A resist line, a narrow polymer ridge used in chip patterning, can have softened sidewalls. If these skins carry no stress, only the core between them resists bending. For a slender line on a rigid foot, pushed sideways at its top, beam theory gives a stiffness

$$k\propto\left(\frac{b}{H}\right)^3,$$

where $b$ is the core width and $H$ the height. The line can therefore be stiffened by lowering it, widening it or thinning its skins.

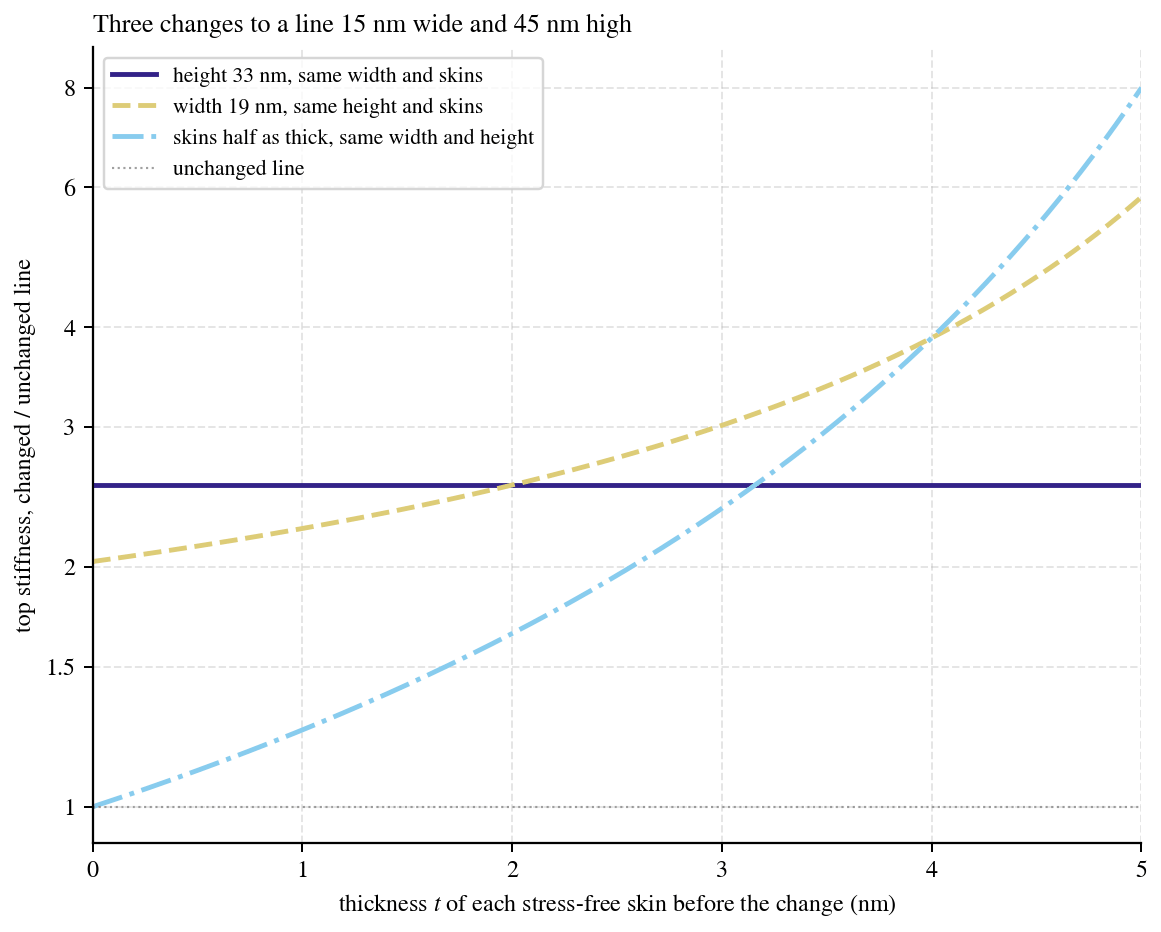

Lowering multiplies $k$ by the same factor whatever the core width, so its curve is flat. It is the best of the three changes up to the point where the dashed curve crosses the solid one. Subtracting two skins of that thickness from 15 nm gives the core width for which 4 nm of extra material is worth as much as the reduction from 45 to 33 nm.

Beyond this crossing, widening leads. Its fixed 4 nm is a growing share of a shrinking core. Halving the skins returns a total width $t$ to the core: nothing at the left edge, but more than widening adds once $t$ exceeds 4 nm. At the right edge it doubles the core from 5 to 10 nm, and the cube of two is the height at which the dash-dotted curve ends.